# Following a crystal layer as its melt cools

A layer of solid AB grows from an A-rich melt 3.7 mm deep, cooled from 1011 K at 0.22 K per minute. This is a model calculation with melt data close to those of InAs. B moves only by diffusion, crystals form only on the layer, and the melt touching the layer always sits on the liquidus. Follow the layer from panel to panel.

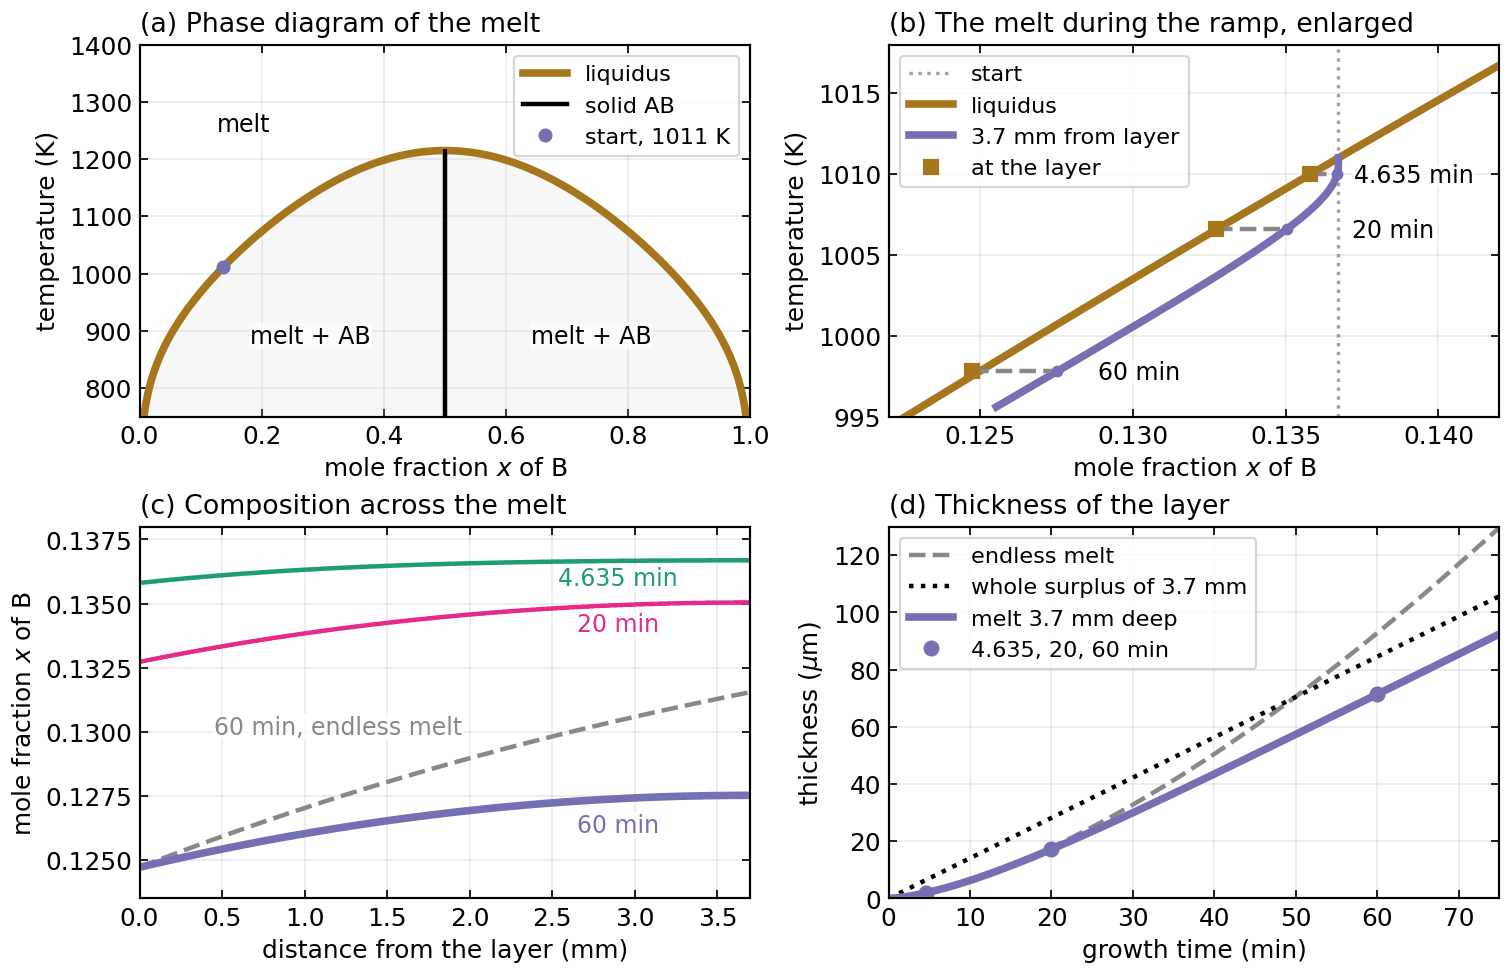

**1. Find the direction (a).** The dot starts on the left branch. The solid holds more B than this melt, so growth drains B from the liquid, and the melt at the layer slides down the branch to the left.

**2. Measure the delay (b).** Each dashed link joins two places at one temperature: the melt at the layer (square) and the melt at the far end (dot). From the 60 min dot, go straight up to the liquidus. The height is about 3 K, the undercooling of the far melt. At 0.22 K/min, that end runs about $3/0.22 \approx 14$ min behind the layer.

**3. Average it (c).** The solid 60 min profile is close to a parabola, flat at the closed far end. Its mean height above the value at the layer is two thirds of its full rise, so the melt as a whole lags by about $\tfrac{2}{3}\times 14 \approx 9$ min.

**4. Test it on the layer (d).** The dotted line is the thickness if all surplus B reached the layer at once. Start at the 60 min dot and move horizontally left to that line. The time you cross should match the average delay from step 3.

Now compare the slopes of the solid and dotted curves at late times. They are parallel: diffusion still sets how far the layer is behind, but no longer how fast it thickens. That rate now follows from the cooling rate, the liquidus slope and the melt depth.

**5. Check the simpler formula (d).** Find where the dashed curve crosses the dotted line. From there on, the endless-melt formula asks for more B than 3.7 mm of melt can release. Its error starts earlier, where the dashed and solid curves part.

Time and hardware: the run behind this needed 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
